# Infinite-dilution volume and first deviation from Henry's law

## 1. Premises and conventions

Solvent 1, solute 2; all quantities are per molecule until Section 6.

- The mixture is one stable, isotropic liquid phase in the thermodynamic limit, treated by classical statistical mechanics at temperature $T$, with $\beta = 1/kT$.
- The solute is a non-electrolyte that neither dissociates nor reacts.
- $\rho_i=\langle N_i\rangle/V$, $\rho=\rho_1+\rho_2$, $x_i=\rho_i/\rho$.
- $g_{ij}(r)$ is the pair correlation function of the centres of mass in the open (grand canonical) system, averaged over orientations and conformations. Its Kirkwood–Buff integral is
$$G_{ij}=\int_0^\infty [g_{ij}(r)-1]\,4\pi r^2\,dr .$$
- The $G_{ij}$ are continuous in composition and have finite limits $G_{ij}^\infty$ as $x_2\to0$ at fixed $T,P$. In particular, $G_{22}^\infty$ is the limit of the solute–solute integral.

Abbreviations:
$$\Delta=G_{11}+G_{22}-2G_{12},\qquad \eta=\rho_1+\rho_2+\rho_1\rho_2\Delta .$$

## 2. From correlations to chemical potentials

**Counting pairs.** The pair density $\rho_i\rho_j g_{ij}$, integrated over both positions, counts ordered pairs of distinct molecules: $\langle N_iN_j\rangle-\delta_{ij}\langle N_i\rangle$. The same integral with $g_{ij}=1$ gives $\langle N_i\rangle\langle N_j\rangle$. Subtract and divide by $V$:
$$B_{ij}\equiv\frac{\langle N_iN_j\rangle-\langle N_i\rangle\langle N_j\rangle}{V}=\rho_i\delta_{ij}+\rho_i\rho_jG_{ij}. \tag{1}$$

**Response.** The grand partition function is $\Xi=\sum_{N_1,N_2}e^{\beta(\mu_1N_1+\mu_2N_2)}Z_{N_1N_2}(T,V)$. Its first logarithmic derivative with respect to $\beta\mu_i$ at fixed $T,V$ is $\langle N_i\rangle$; a second one, with respect to $\beta\mu_j$, is the covariance of $N_i$ and $N_j$. Hence, at constant $T$,
$$d\rho_i=\sum_j B_{ij}\,\beta\,d\mu_j . \tag{2}$$

**Inversion.** Stability of the phase means that $B$ is positive definite. So $D=\det B>0$, and $A=B^{-1}$ exists and is positive definite:
$$\beta\,d\mu_i=\sum_jA_{ij}\,d\rho_j,\qquad A=\frac1D\begin{pmatrix}B_{22}&-B_{12}\\-B_{12}&B_{11}\end{pmatrix}. \tag{3}$$
From (1),
$$D=\rho_1\rho_2\left[(1+\rho_1G_{11})(1+\rho_2G_{22})-\rho_1\rho_2G_{12}^2\right].$$

## 3. Compression at fixed composition

At fixed $T$ and $x_2$, both densities change by the same factor: $d\rho_j=\rho_j\,d\epsilon$, with $d\epsilon=d\ln\rho$. Equation (3) gives
$$\beta\,d\mu_2=(A_{21}\rho_1+A_{22}\rho_2)\,d\epsilon .$$
The Gibbs–Duhem relation at constant $T$, $dP=\rho_1d\mu_1+\rho_2d\mu_2$, gives
$$\beta\,dP=\Big(\sum_{ij}\rho_iA_{ij}\rho_j\Big)d\epsilon .$$

Insert $A$ and $B$:
$$A_{21}\rho_1+A_{22}\rho_2=\frac{-\rho_1B_{12}+\rho_2B_{11}}{D}=\frac{\rho_1\rho_2}{D}\left[1+\rho_1(G_{11}-G_{12})\right],$$
$$\sum_{ij}\rho_iA_{ij}\rho_j=\frac{\rho_1^2B_{22}-2\rho_1\rho_2B_{12}+\rho_2^2B_{11}}{D}=\frac{\rho_1\rho_2\,\eta}{D}.$$
The left side of the last line is positive because $A$ is positive definite, so $\eta>0$.

The Maxwell relation from the Gibbs energy is $\bar V_2=(\partial V/\partial N_2)_{T,P,N_1}=(\partial\mu_2/\partial P)_{T,x_2}$. The compressibility is $\kappa=(\partial\ln\rho/\partial P)_{T,x_2}$. Dividing the differentials,
$$\bar V_2=\frac{1+\rho_1(G_{11}-G_{12})}{\eta},\qquad kT\kappa=\frac{D}{\rho_1\rho_2\,\eta}. \tag{4}$$

## 4. Infinite-dilution volume

Let $x_2\to0$ at fixed $T,P$. Then $\rho_2\to0$ and $\rho_1\to1/v_1$, where $v_1$ is the volume per molecule of pure solvent. Since the $G_{ij}$ stay finite, $\eta\to1/v_1$ and $D/(\rho_1\rho_2)\to1+G_{11}^\infty/v_1$. Equation (4) becomes
$$\bar V_2^\infty=v_1+G_{11}^\infty-G_{12}^\infty,\qquad kT\kappa_1=v_1+G_{11}^\infty,$$
with $\kappa_1$ the compressibility of pure solvent. Eliminating $G_{11}^\infty$,
$$\boxed{\bar V_2^\infty=kT\kappa_1-G_{12}^\infty=v_1+G_{11}^\infty-G_{12}^\infty} \tag{5}$$

The solute–solute integral has dropped out.

## 5. First deviation from Henry's law

**Change of composition at fixed $T,P$.** Gibbs–Duhem with $dP=0$ gives $d\mu_1=-(\rho_2/\rho_1)\,d\mu_2$. Insert this in (2):
$$\frac{d\rho_1}{\rho_1}=-\frac{\rho_2}{\rho_1}\left[1+\rho_1(G_{11}-G_{12})\right]\beta\,d\mu_2,$$
$$\frac{d\rho_2}{\rho_2}=\left[1+\rho_2(G_{22}-G_{12})\right]\beta\,d\mu_2 .$$
Subtract the first from the second:
$$d\ln\frac{\rho_2}{\rho_1}=\left[1+\frac{\rho_2}{\rho_1}+\rho_2\Delta\right]\beta\,d\mu_2=\frac{\eta}{\rho_1}\,\beta\,d\mu_2 .$$
Because $\rho_2/\rho_1=x_2/(1-x_2)$, the left side is $dx_2/(x_1x_2)$. With $\eta=\rho(1+\rho x_1x_2\Delta)$,
$$\beta\left(\frac{\partial\mu_2}{\partial x_2}\right)_{T,P}=\frac{1}{x_2\,(1+\rho x_1x_2\Delta)} . \tag{6}$$

**Henry convention.** Define $\gamma_2$ on the mole-fraction scale by
$$\beta\mu_2=\beta\mu_2^*(T,P)+\ln(x_2\gamma_2),\qquad \gamma_2\to1\ \text{ as }\ x_2\to0 .$$
Subtracting $1/x_2$ from (6),
$$\left(\frac{\partial\ln\gamma_2}{\partial x_2}\right)_{T,P}=-\frac{\rho x_1\Delta}{1+\rho x_1x_2\Delta}. \tag{7}$$
The right side has the finite limit $-\Delta^\infty/v_1$. It is therefore integrable down to $x_2=0$, so $\beta\mu_2-\ln x_2$ has a finite limit and $\mu_2^*$ exists. Integrating from $0$, where $\ln\gamma_2=0$,
$$\boxed{\ln\gamma_2=-\frac{G_{11}^\infty+G_{22}^\infty-2G_{12}^\infty}{v_1}\,x_2+o(x_2)} \tag{8}$$
Here $1/v_1$ is the number density of pure solvent, and $o(x_2)$ vanishes faster than $x_2$.

**Fugacity form.** With $\mu_2=\mu_2^\circ(T)+kT\ln(f_2/f^\circ)$, the definition of $\gamma_2$ reads
$$f_2=K_H\,x_2\,\gamma_2,\qquad K_H(T,P)=f^\circ e^{\beta(\mu_2^*-\mu_2^\circ)} .$$
Henry's law at fixed $T,P$ is $\gamma_2=1$. The first relative deviation of $f_2$ from it is $-\Delta^\infty x_2/v_1$: negative for $\Delta^\infty>0$, positive for $\Delta^\infty<0$.

**Consistency check.** Let the solute be a labelled copy of the solvent. All three $G_{ij}$ are then equal, so (5) gives $\bar V_2^\infty=v_1$ and (7) gives $\gamma_2=1$ at every composition.

## 6. Illustration: a model of hydrogen in n-hexane

Solute 2 is molecular hydrogen and solvent 1 is n-hexane, at 300 K and a hydrogen mole fraction $x_2=$ 0.01. The liquid is represented by four assumed parameters, so the results belong to this model. Volumes and integrals are now per mole, and $kT$ becomes $RT$.

| Assumed parameter | Value |
|---|---|
| $v_1$ | 130 cm³/mol |
| $\kappa_1$ | 1.7 × 10⁻⁹ Pa⁻¹ |
| $G_{12}^\infty$ | −35 cm³/mol |
| $G_{22}^\infty$ | 100 cm³/mol |

**Volume.** The compressibility term is $RT\kappa_1=$ 4.24 cm³/mol. Hence
$$G_{11}^\infty=RT\kappa_1-v_1,\qquad \bar V_2^\infty=RT\kappa_1-G_{12}^\infty,$$
which give $G_{11}^\infty=$ −125.8 cm³/mol and $\bar V_2^\infty=$ 39.2 cm³/mol. The model solute adds less volume than a solvent molecule does, since $G_{12}^\infty>G_{11}^\infty$.

**Activity coefficient.** The combination of integrals is $\Delta^\infty=$ 44.2 cm³/mol. The initial slope of $\ln\gamma_2$ against $x_2$ is $-\Delta^\infty/v_1=$ −0.340. At the stated mole fraction, the linear term of (8) is $\ln\gamma_2=$ −0.00340. To first order in $x_2$, the hydrogen fugacity in the model lies 0.340 percent below the Henry line at the same temperature and pressure.

The initial slope $-\Delta^\infty/v_1$ from (8) is plotted against $G_{22}^\infty$ for three values of $G_{12}^\infty$, with $T=$ 300 K, $v_1=$ 130 cm³/mol and $\kappa_1=$ 1.7 × 10⁻⁹ Pa⁻¹ held fixed. A larger $G_{22}^\infty$ lowers the slope, and a larger $G_{12}^\infty$ raises it. At the model's own $G_{12}^\infty=$ −35 cm³/mol, the deviation from Henry's law changes from positive to negative at $G_{22}^\infty=2G_{12}^\infty-G_{11}^\infty=$ 55.8 cm³/mol.

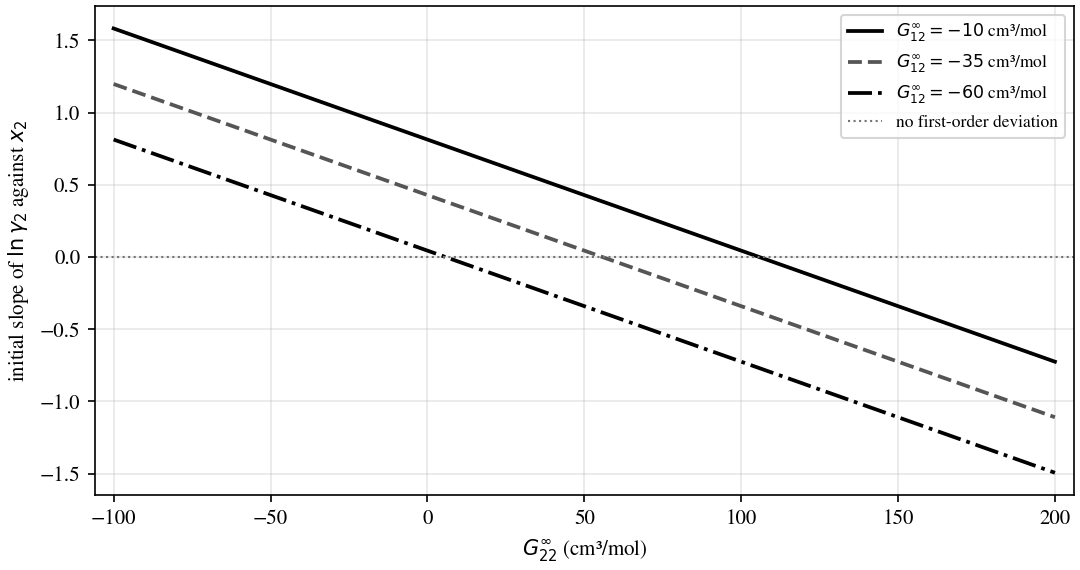

